\section*{Pump window of an excitable laser neuron in the Yamada model}

\subsection*{Problem}

A quantum-dot laser on silicon, with a gain section and a saturable absorber in one cavity, is to serve as a spiking neuron. We describe it by a single-mode model with carrier number $N_g$ in the gain section, carrier number $N_q$ in the absorber and photon number $S \ge 0$:
\begin{equation}\label{eq:rates}
\begin{aligned}
\frac{dN_g}{dt} &= \frac{J}{e} - \frac{N_g}{\tau} - g\,(N_g - N_{\mathrm{tr}})\,S,\\
\frac{dN_q}{dt} &= -\frac{N_q}{\tau} + g_q\,(N_a - N_q)\,S,\\
\frac{dS}{dt} &= \left[g\,(N_g - N_{\mathrm{tr}}) - g_q\,(N_a - N_q) - \frac{1}{\tau_p}\right] S .
\end{aligned}
\end{equation}
Here $J$ is the pump current, $e$ the elementary charge and $\tau_p$ the photon lifetime. The coefficients $g$ and $g_q$ are the gain and absorption rates per carrier, and $N_{\mathrm{tr}}$ and $N_a$ are the carrier numbers at which the two sections are transparent. The premises are that gain and absorption are linear in the carrier numbers, that both sections have the same recovery time $\tau$, that the whole current enters the gain section, and that there is no noise and no spontaneous emission into the mode.

The saturation ratio is $a = g_q/g = 5$ and the absorber strength is $B = \tau_p g_q N_a = 2$. The other device parameters are assumed round values, so the results belong to this model laser:
\begin{itemize}
\item photon lifetime $\tau_p = 5$~ps and recovery time $\tau = 1$~ns;
\item gain coefficient $g = 2 \times 10^{4}\ \mathrm{s^{-1}}$ and transparency number $N_{\mathrm{tr}} = 5 \times 10^{6}$;
\item wavelength $\lambda_0 = 1310$~nm, with a fraction $\eta = 0.5$ of the cavity loss $S/\tau_p$ leaving as useful output.
\end{itemize}

A steady state is called \emph{off} if $S=0$ and \emph{lit} if $S>0$. We call the laser \emph{excitable} if a saddle steady state sets a threshold for perturbations and the stable off state is the sole attractor, so that the laser does not stay lit after it has been triggered.

\begin{enumerate}
\item[(a)] Bring the equations to dimensionless form and find the current and power scales.
\item[(b)] Find the range of currents in which a stable off state coexists with two lit steady states.
\item[(c)] Find the steady states and their output powers at the bias $J_b = 5.2$~mA.
\item[(d)] Determine the stability of the lit states. Which part of the range found in (b) remains open to excitability?
\item[(e)] Repeat (d) for a second design with an assumed recovery time $\tau' = 50$~ps and all other parameters unchanged.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Scaling}

We measure time in photon lifetimes, $s = t/\tau_p$, and measure gain and absorption in units of the cavity loss rate $1/\tau_p$:
\begin{equation}
G = \tau_p g\,(N_g - N_{\mathrm{tr}}), \qquad
Q = \tau_p g_q\,(N_a - N_q), \qquad
I = g\tau S .
\end{equation}
Multiply the three lines of \eqref{eq:rates} by $\tau_p^2 g$, $-\tau_p^2 g_q$ and $g\tau\tau_p$, respectively. With a dot for $d/ds$, the result is the Yamada model,
\begin{equation}\label{eq:yamada}
\begin{aligned}
\dot G &= \gamma\,(A - G - GI),\\
\dot Q &= \gamma\,(B - Q - aQI),\\
\dot I &= (G - Q - 1)\,I ,
\end{aligned}
\end{equation}
in which the loss is 1 and $\gamma = \tau_p/\tau = 0.0050$. The gain pump $A = \tau_p g\,(J\tau/e - N_{\mathrm{tr}})$ is related to the current by
\begin{equation}\label{eq:current}
J = J_{\mathrm{tr}} + A J_0, \qquad
J_{\mathrm{tr}} = \frac{e N_{\mathrm{tr}}}{\tau}, \qquad
J_0 = \frac{e}{g\tau\tau_p}.
\end{equation}
With $e = 1.602 \times 10^{-19}$~C the two currents are
\begin{equation}
\begin{aligned}
J_{\mathrm{tr}} &= \frac{(1.602 \times 10^{-19}\ \mathrm{C})(5 \times 10^{6})}{1\ \mathrm{ns}} = 0.801\ \mathrm{mA},\\
J_0 &= \frac{1.602 \times 10^{-19}\ \mathrm{C}}{(2 \times 10^{4}\ \mathrm{s^{-1}})(1\ \mathrm{ns})(5\ \mathrm{ps})} = 1.602\ \mathrm{mA}.
\end{aligned}
\end{equation}
Each photon carries the energy $hc/\lambda_0 = 0.946$~eV, where $h$ is the Planck constant and $c$ the speed of light. The output power is therefore
\begin{equation}\label{eq:power}
P = \eta\,\frac{hc}{\lambda_0}\,\frac{S}{\tau_p} = P_0 I, \qquad
P_0 = \frac{\eta\,hc}{\lambda_0\, g\tau\tau_p} = 0.758\ \mathrm{mW}.
\end{equation}

\subsubsection*{(b) The coexistence window}

A steady state is stable if all eigenvalues of the Jacobian have negative real parts, and unstable if one has a positive real part. For \eqref{eq:yamada}, with the variables in the order $(G,Q,I)$, the Jacobian is
\begin{equation}\label{eq:jac}
M = \begin{pmatrix}
-\gamma(1+I) & 0 & -\gamma G\\
0 & -\gamma(1+aI) & -\gamma aQ\\
I & -I & G-Q-1
\end{pmatrix}.
\end{equation}

\paragraph{Off state.} At $(G,Q,I) = (A,B,0)$ the matrix is triangular, with eigenvalues $-\gamma$, $-\gamma$ and $A-B-1$. The off state is thus stable below, and unstable above, the threshold pump
\begin{equation}
A_{\mathrm{th}} = 1 + B .
\end{equation}

\paragraph{Lit states.} For $I>0$ write $p = 1+I$ and $u = 1+aI$. The steady-state conditions are $G = A/p$, $Q = B/u$ and $G = 1+Q$. Solving them for the pump that sustains a given intensity, and using $p = (u+a-1)/a$, gives
\begin{equation}\label{eq:branch}
A_{\mathrm{lit}}(I) = (1+I)\left(1+\frac{B}{1+aI}\right)
= \frac{1}{a}\left[u + (a-1) + B + \frac{B(a-1)}{u}\right].
\end{equation}
This branch starts at $A_{\mathrm{lit}}(0) = A_{\mathrm{th}}$ and grows without bound at large $I$. Since $du/dI = a$, its slope is
\begin{equation}\label{eq:slope}
\frac{dA_{\mathrm{lit}}}{dI} = 1 - \frac{B(a-1)}{u^2}.
\end{equation}
Lit states have $u>1$. If $B(a-1) \le 1$, the slope is positive on the whole branch, and no lit state exists below $A_{\mathrm{th}}$. If $B(a-1) > 1$, the branch first falls and then rises, with a single minimum at $u = \sqrt{B(a-1)}$. At this fold the first and last terms in the square bracket of \eqref{eq:branch} are equal, and the bracket becomes a perfect square:
\begin{equation}\label{eq:fold}
I_{\mathrm{f}} = \frac{\sqrt{B(a-1)}-1}{a}, \qquad
A_{\mathrm{f}} = \frac{\left(\sqrt{a-1}+\sqrt{B}\right)^2}{a}.
\end{equation}
Every pump between $A_{\mathrm{f}}$ and $A_{\mathrm{th}}$ is reached twice, at an intensity $I_- < I_{\mathrm{f}}$ on the falling part and at $I_+ > I_{\mathrm{f}}$ on the rising part. A stable off state therefore coexists with two lit steady states for
\begin{equation}\label{eq:window}
\boxed{\;\frac{\left(\sqrt{a-1}+\sqrt{B}\right)^2}{a} < A < 1+B, \qquad B(a-1) > 1 .\;}
\end{equation}
Subtracting the two edges gives the width of this window,
\begin{equation}
A_{\mathrm{th}} - A_{\mathrm{f}} = \frac{\left(\sqrt{B(a-1)}-1\right)^2}{a}.
\end{equation}

Our laser has $B(a-1) = 8$, so the window exists. Its edges are $A_{\mathrm{f}} = 2.331$, where $I_{\mathrm{f}} = 0.366$, and $A_{\mathrm{th}} = 3$. By \eqref{eq:current} the corresponding currents are
\begin{equation}
\begin{aligned}
J_{\mathrm{f}} &= 0.801\ \mathrm{mA} + 2.331 \times 1.602\ \mathrm{mA} = 4.54\ \mathrm{mA},\\
J_{\mathrm{th}} &= 0.801\ \mathrm{mA} + 3 \times 1.602\ \mathrm{mA} = 5.61\ \mathrm{mA},
\end{aligned}
\end{equation}
and the window is $1.07$~mA wide.

\subsubsection*{(c) Steady states at the bias}

The bias corresponds to $A_b = (J_b - J_{\mathrm{tr}})/J_0 = 2.746$, which lies inside the window. Multiplying $A_{\mathrm{lit}}(I) = A$ by $1+aI$ gives a quadratic equation,
\begin{equation}\label{eq:quad}
aI^2 - bI + d = 0, \qquad b = aA - a - 1 - B, \qquad d = 1 + B - A,
\end{equation}
with the roots
\begin{equation}
I_\pm = \frac{b \pm \sqrt{b^2 - 4ad}}{2a}.
\end{equation}
At the bias, $b = 5.728$ and $d = 0.254$. The gain and absorption follow from $G = A/p$ and $Q = B/u$, and the power from \eqref{eq:power}:
\begin{center}
\begin{tabular}{lcccc}
\hline
State & $I$ & $G$ & $Q$ & $P$ (mW)\\
\hline
off & $0$ & $2.746$ & $2$ & $0$\\
lower lit & $0.0463$ & $2.624$ & $1.624$ & $0.0351$\\
upper lit & $1.099$ & $1.308$ & $0.308$ & $0.833$\\
\hline
\end{tabular}
\end{center}
Both lit rows satisfy $G - Q = 1$. In the off state the net gain is $-d$, so a weak light pulse decays with the time constant $\tau_p/d = 19.7$~ps.

\subsubsection*{(d) Stability of the lit states}

At a lit state the last diagonal entry of \eqref{eq:jac} vanishes. The characteristic polynomial $\chi(\lambda) = \det(\lambda\mathbf{1} - M)$ is then
\begin{equation}
\begin{aligned}
\chi(\lambda) &= \lambda(\lambda+\gamma p)(\lambda+\gamma u) + \gamma IG\,(\lambda+\gamma u) - \gamma aIQ\,(\lambda+\gamma p)\\
&= \lambda^3 + c_2\lambda^2 + c_1\lambda + c_0 ,
\end{aligned}
\end{equation}
with the coefficients
\begin{equation}\label{eq:coeff}
\begin{aligned}
c_2 &= \gamma\,(p+u),\\
c_1 &= \gamma^2 pu + \gamma I\,(G - aQ),\\
c_0 &= \gamma^2 I\,(Gu - aQp) = \gamma^2 I u\,\frac{dA_{\mathrm{lit}}}{dI}.
\end{aligned}
\end{equation}
The last equality follows from $G = 1 + B/u$, $Q = B/u$, $ap = u+a-1$ and \eqref{eq:slope}. The three eigenvalues have the sum $-c_2 < 0$ and the product $-c_0$. Once a real eigenvalue $\lambda_r \ne 0$ is known, the other two obey
\begin{equation}\label{eq:vieta}
\lambda_1 + \lambda_2 = -c_2 - \lambda_r, \qquad \lambda_1\lambda_2 = -\frac{c_0}{\lambda_r}.
\end{equation}
When their product is positive, both of their real parts have the sign of their sum.

\paragraph{Lower state.} The slope of the branch is negative here, so $\chi(0) = c_0 < 0$ and there is a real eigenvalue $\lambda_r > 0$. By \eqref{eq:vieta} the other two have a positive product and a negative sum. The lower state is thus a saddle with one unstable direction, for every $\gamma > 0$. By the stable manifold theorem, the trajectories that approach it form a two-dimensional surface. Near the saddle, trajectories on the two sides of this surface leave in opposite senses along the unstable direction, so the surface is the threshold required for excitability. At the bias, solving $\chi = 0$ gives $\lambda_r = 0.0325$, a growth time of $\tau_p/\lambda_r = 154$~ps.

\paragraph{Upper state.} Here $c_0 > 0$, and stability is decided by the combination $H = c_2c_1 - c_0 = -\chi(-c_2)$. There are three cases.
\begin{itemize}
\item If $H>0$, then $\chi$ changes sign between $-c_2$ and $0$. With $\lambda_r$ in that interval, \eqref{eq:vieta} gives a positive product and a negative sum, and the state is stable.
\item If $H<0$, then $\chi(-c_2)>0$ and there is a root $\lambda_r < -c_2$. The product and the sum are both positive, and the state is unstable.
\item If $H=0$, then $\chi = (\lambda + c_2)(\lambda^2 + c_1)$ with $c_1 = c_0/c_2 > 0$. The pair $\pm i\sqrt{c_1}$ lies on the imaginary axis, which marks the Hopf point.
\end{itemize}
Insert \eqref{eq:coeff} and use $(p+u)(G-aQ) - (Gu - aQp) = Gp - aQu = A - aB$. This gives
\begin{equation}
H = \gamma^2\left[\gamma\,pu\,(p+u) - I\,(aB - A)\right].
\end{equation}
The upper state is therefore unstable for $\gamma < \gamma_H(I_+)$ and stable for $\gamma > \gamma_H(I_+)$, where
\begin{equation}\label{eq:hopf}
\boxed{\;\gamma_H(I) = \frac{I\left[aB - A_{\mathrm{lit}}(I)\right]}{(1+I)(1+aI)\left[2+(a+1)I\right]} .\;}
\end{equation}
The condition $B(a-1)>1$ can be written $aB > 1+B$, so $\gamma_H$ is positive throughout the window. A stable upper state would be a second attractor, in which the laser could stay lit. Excitability inside \eqref{eq:window} therefore also needs the upper state to be unstable.

As the pump crosses the window, $I_+$ rises from $I_{\mathrm{f}}$ to $I_{\mathrm{th}} = [B(a-1)-1]/a = 1.4$, the nonzero root of \eqref{eq:quad} at $d=0$. Along this path the factor $aB - A_{\mathrm{lit}}$ decreases. The logarithmic derivative of the rest of \eqref{eq:hopf} is $(1-K)/I$, with
\begin{equation}
K = \frac{I}{1+I} + \frac{aI}{1+aI} + \frac{(a+1)I}{2+(a+1)I}.
\end{equation}
Each term of $K$ increases with $I$, and at the fold $K = 1.44$ already exceeds 1. For our $a$ and $B$, then, $\gamma_H$ falls monotonically across the window, from
\begin{equation}\label{eq:limits}
\gamma_H(I_{\mathrm{f}}) = 0.173 \qquad \text{to} \qquad \gamma_H(I_{\mathrm{th}}) = 0.0491.
\end{equation}
With $\tau_p = 5$~ps, the upper state is unstable in the whole window if $\tau > 102$~ps, and stable in the whole window if $\tau < 28.9$~ps.

The first design has $\gamma = 0.0050$, below both values in \eqref{eq:limits}, so its whole window remains open to excitability. At the bias the upper state has the real eigenvalue $\lambda_r = -0.0784$. Equation \eqref{eq:vieta} then gives the complex pair $\sigma \pm i\omega$ with $\sigma = 0.0177$ and $\omega = 0.0391$. Small deviations from this state oscillate at $\omega/(2\pi\tau_p) = 1.25$~GHz and grow with the time constant $\tau_p/\sigma = 282$~ps.

\subsubsection*{(e) Faster recovery}

The parameters $a$ and $B$ do not contain $\tau$, so the window in $A$ is unchanged. The current scales in \eqref{eq:current} become $J_{\mathrm{tr}}' = 16.0$~mA and $J_0' = 32.0$~mA, which places the window between $90.7$~mA and $112.2$~mA.

The rate ratio is now $\gamma' = \tau_p/\tau' = 0.10$, between the two values in \eqref{eq:limits}. Because $\gamma_H$ is monotonic, $\gamma_H(I) = \gamma'$ has one root between $I_{\mathrm{f}}$ and $I_{\mathrm{th}}$. Solving numerically and inserting the root in \eqref{eq:branch} and \eqref{eq:current} gives
\begin{equation}
I_H = 0.782, \qquad A_H = 2.508, \qquad
J_H' = J_{\mathrm{tr}}' + A_H J_0' = 96.4\ \mathrm{mA}.
\end{equation}
The upper state is unstable for $A_{\mathrm{f}} < A < A_H$, which is $26.4$\,\% of the window. For $A_H < A < A_{\mathrm{th}}$ the off state and the upper state are both stable, and the laser is bistable. The scaled pump $A_b$ of part (c) lies in this bistable range. The two designs thus have the same scaled steady states at $A_b$, but the second can stay in the upper one and is not excitable there.

The plot below shows the Hopf boundary $\gamma_H(I_+)$ against the pump across the window $A_{\mathrm{f}} < A < A_{\mathrm{th}}$, for $a = 5$ and $B = 2$; the upper state is unstable below the curve and stable above it. The first design, with $\gamma = 0.0050$, lies below the curve throughout. The line of the second design, $\gamma' = 0.10$, crosses the curve at $A_H = 2.508$, and only the pumps to the left of this crossing remain open to excitability.

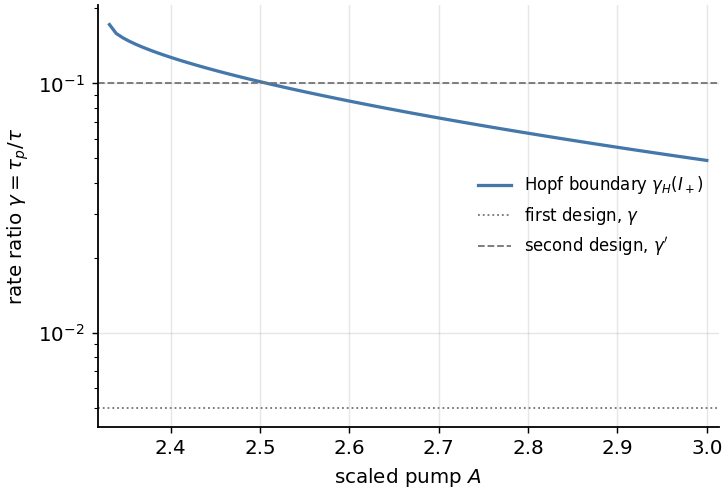

\subsection*{Result}

Under the premises of \eqref{eq:rates}, both designs have a stable off state and two lit steady states for $2.331 < A < 3$. Adding the requirement of an unstable upper state leaves the current ranges
\begin{equation}
\begin{aligned}
4.54\ \mathrm{mA} &< J < 5.61\ \mathrm{mA} && \text{for } \tau = 1\ \mathrm{ns},\\
90.7\ \mathrm{mA} &< J < 96.4\ \mathrm{mA} && \text{for } \tau' = 50\ \mathrm{ps}.
\end{aligned}
\end{equation}
In these ranges the off state is the sole stable steady state and the lower lit state is a saddle. They follow from the steady states and their linear stability, so they are necessary conditions for excitability; the definition further requires that no other attractor, such as a stable periodic orbit, exists at the chosen current.